**Lecturer:** A superlattice of period $L=$ 6 nm consists of equally thick $\mathrm{Si}_{1-x}\mathrm{Ge}_x$ layers with $x=$ 0.4 and $x=$ 0.6. It is annealed at 750 °C, and the integrated intensity $I$ of its first-order X-ray satellite is recorded against the annealing time $t$. These readings are made for the exercise, in arbitrary units, with the background subtracted.

| $t$ (h) | $I$ |
|---|---|
| 0 | 985 |
| 2 | 641 |
| 4 | 396 |
| 6 | 233 |
| 8 | 147 |
| 10 | 96 |

Each reading has an independent Gaussian error of relative standard deviation $s=$ 3 %. The subtraction may leave a common offset $b$, with zero mean and standard deviation $\sigma_b=$ 2 units. The period has the standard deviation $\sigma_L=$ 0.05 nm. Take the times as free of error and heating and cooling as instantaneous. Find the interdiffusion coefficient $D$ and its uncertainty, to first order in the errors.

**Student:** An intensity is not a composition profile. What connects the two?

**Lecturer:** A model with two sets of premises. For the transport, the stack is periodic along $z$, and the germanium fraction $x(z,t)$ is a continuous profile obeying

$$\frac{\partial x}{\partial t}=D\,\frac{\partial^2x}{\partial z^2},$$

with no gradient-energy term and with $D$ constant in time and over the range of the modulation. For the X-rays, the scattering is kinematic, meaning single scattering. The atoms sit on a uniform lattice, so strain contributes no scattering, and the mean atomic scattering factor is $f=f_{\rm Si}+(f_{\rm Ge}-f_{\rm Si})\,x$.

**Student:** But the layers start with abrupt interfaces. Why should a square wave decay with a single time constant?

**Lecturer:** Each of its harmonics has its own. Put $z=0$ in the middle of a germanium-rich layer, call the mean fraction $\bar x$ and the initial step $\Delta x$, and expand:

$$x(z,t)=\bar x+\sum_{m\ge1}a_m(t)\cos q_mz,\qquad q_m=\frac{2\pi m}{L},$$

$$a_m(0)=\frac{2\Delta x}{\pi m}\sin\frac{m\pi}{2}.$$

The even harmonics vanish, and the first starts at $a_1(0)=$ 0.127. The diffusion equation is linear with a constant coefficient, so the harmonics do not mix. Each obeys $\dot a_m=-Dq_m^2a_m$, giving

$$a_m(t)=a_m(0)\exp\!\left(-\frac{4\pi^2m^2Dt}{L^2}\right).$$

**Student:** Then why isn't the decay rate of my satellite $4\pi^2D/L^2$?

**Lecturer:** That is the rate for its amplitude. The satellite of order $m$ lies at a wave-vector offset $q_m$ from a Bragg reflection of the lattice, and its amplitude is proportional to

$$\frac1L\int_0^L f(z,t)\,e^{iq_mz}\,dz=\tfrac12\,(f_{\rm Ge}-f_{\rm Si})\,a_m(t).$$

The intensity is the squared modulus, which doubles the exponent:

$$\frac{I_m(t)}{I_m(0)}=e^{-\lambda_mt},\qquad \lambda_m=\frac{8\pi^2m^2D}{L^2}.$$

The scattering factors and the initial step cancel. For the first order, writing $\lambda=\lambda_1$, we have

$$\frac{I(t)}{I(0)}=\exp\!\left(-\frac{8\pi^2Dt}{L^2}\right),\qquad D=\frac{\lambda L^2}{8\pi^2}.$$

**Student:** So I divide the last reading by the first and take a logarithm. Why should I fit anything?

**Lecturer:** Compare the errors. Let $y_i=\ln I_i$, with $I_i$ the numerical value of a reading. Since $\delta y_i=\delta I_i/I_i$, every $y_i$ has the standard deviation $s$. Your two readings, a time $t_{\max}$ apart, give $\lambda$ with the standard deviation $\sqrt2\,s/t_{\max}=$ 0.0042 h⁻¹.

Now fit the line $y=y_0-\lambda t$ to all six. The intercept $y_0$ is a second unknown, because the first reading is as uncertain as the others. Let bars denote means over the readings. Minimising $\sum_i(y_i-y_0+\lambda t_i)^2$ gives $y_0=\bar y+\lambda\bar t$ and

$$\lambda=-\sum_iw_iy_i,\qquad w_i=\frac{t_i-\bar t}{S},\qquad S=\sum_i(t_i-\bar t)^2.$$

The weights satisfy $\sum_iw_i=0$ and $\sum_iw_i^2=1/S$. The first relation removes any calibration factor common to all readings. The second, with independent errors, gives

$$\sigma_\lambda^2=s^2\sum_iw_i^2=\frac{s^2}{S}.$$

Here $S=$ 70 h², so $\sigma_\lambda=$ 0.0036 h⁻¹, smaller than your two-point error. The fitted parameters are $\lambda=$ 0.2370 h⁻¹ and $I(0)=e^{y_0}=$ 1001 units. Hence $D=$ 3.00 × 10⁻¹⁹ cm²/s.

**Student:** A least-squares formula returns a slope for curved data too. Does this line fit?

**Lecturer:** The residuals give

$$\chi^2=\frac1{s^2}\sum_i(y_i-y_0+\lambda t_i)^2,$$

which comes to 4.3. Six readings and two parameters leave four degrees of freedom, for which $\chi^2$ has the mean 4 and the standard deviation $\sqrt8$. Our value lies within one standard deviation of that mean.

**Student:** You removed a common factor, but a common offset doesn't cancel. It matters more for the weak readings than for the strong ones.

**Lecturer:** Yes, and it tilts the line. An offset changes each logarithm by $\delta y_i=b/I_i$, so

$$\delta\lambda=-b\,G,\qquad G=\sum_i\frac{w_i}{I_i}.$$

The late readings have positive weights and small intensities, and $G$ is positive: 9.21 × 10⁻⁴ h⁻¹ per intensity unit. Background left in the data therefore makes $D$ come out too small.

The period enters through the logarithmic differential of $D=\lambda L^2/8\pi^2$:

$$\frac{\delta D}{D}=\frac{\delta\lambda}{\lambda}+2\,\frac{\delta L}{L}.$$

Taking scatter, offset and period error as mutually independent, we add their variances:

$$\left(\frac{\sigma_D}{D}\right)^2=\frac{s^2}{\lambda^2S}+\left(\frac{G\sigma_b}{\lambda}\right)^2+\left(\frac{2\sigma_L}{L}\right)^2.$$

The three contributions to $\sigma_D/D$ are 1.5 %, 0.78 % and 1.7 %, with the period giving the largest. In quadrature they make 2.4 %, or $\sigma_D=$ 7 × 10⁻²¹ cm²/s.

**Student:** That still takes the diffusion equation on trust. Any process that erased the modulation at a steady fractional rate would give a straight line.

**Lecturer:** The dependence on $m$ provides a separate test. Our premises require $\lambda_3/\lambda_1=9$, whatever the values of $D$ and $L$. Take two more made-up readings, on the third-order satellite of a second piece annealed at the same temperature: 112 units at the start and 38 units after $\tau=$ 0.5 h. Each has an independent relative error $s$ and no offset. The two-point formula gives $\lambda_3=$ 2.16 h⁻¹. For the ratio $R=\lambda_3/\lambda$ the period drops out, leaving

$$\left(\frac{\sigma_R}{R}\right)^2=\frac{2s^2}{(\lambda_3\tau)^2}+\frac{s^2}{\lambda^2S}+\left(\frac{G\sigma_b}{\lambda}\right)^2.$$

The result is $R=$ 9.1 ± 0.4, within one standard deviation of 9. A process that erased all harmonics at the same rate would give $R=1$, which is more than ten standard deviations away.

One straight line, $e^{-\lambda m^2t}$ with the fitted $\lambda=$ 0.2370 h⁻¹, describes both satellites when $I_m(t)/I_m(0)$ is plotted on a logarithmic scale against $m^2t$. The first-order readings are divided by the fitted $I(0)$, and the third-order ones by their starting value. The third-order reading at $9\tau=$ 4.5 h took no part in the fit, yet it falls close to this line and far below the shallow one it would follow if all harmonics decayed at the same rate.

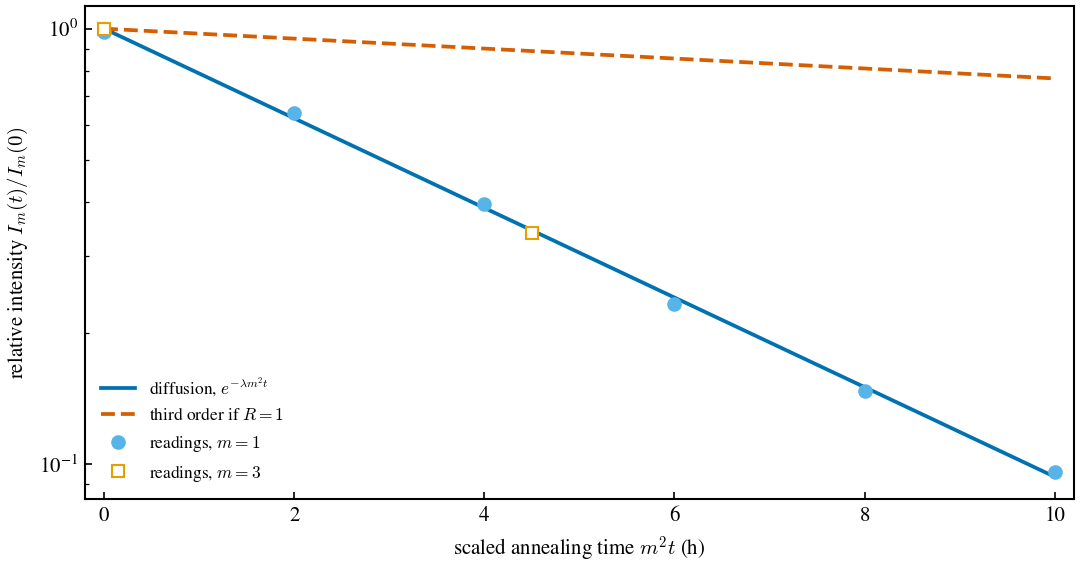

**Student:** And the furnace? Suppose its temperature has a constant error with a standard deviation $\sigma_T=$ 2 K.

**Lecturer:** The inferred $D$ belongs to the temperature the sample had. To assign it to the nominal absolute temperature $T=$ 1023 K, we need a temperature dependence. Take the Arrhenius form $D=D_0e^{-E/k_BT}$, with $k_B$ the Boltzmann constant. Then

$$\frac{\delta D}{D}=\frac{E}{k_BT^2}\,\delta T.$$

Readings at one temperature cannot separate $D_0$ from $E$, so we assume a model activation energy $E=$ 4 eV. The furnace then contributes 8.9 %, more than the other three sources together. Its contribution would equal theirs at $\sigma_T=$ 0.54 K.

Adding it as a fourth independent error gives 9.2 %. Within this model, the interdiffusion coefficient at 750 °C is 3.0 × 10⁻¹⁹ cm²/s, with a standard deviation of 3 × 10⁻²⁰ cm²/s.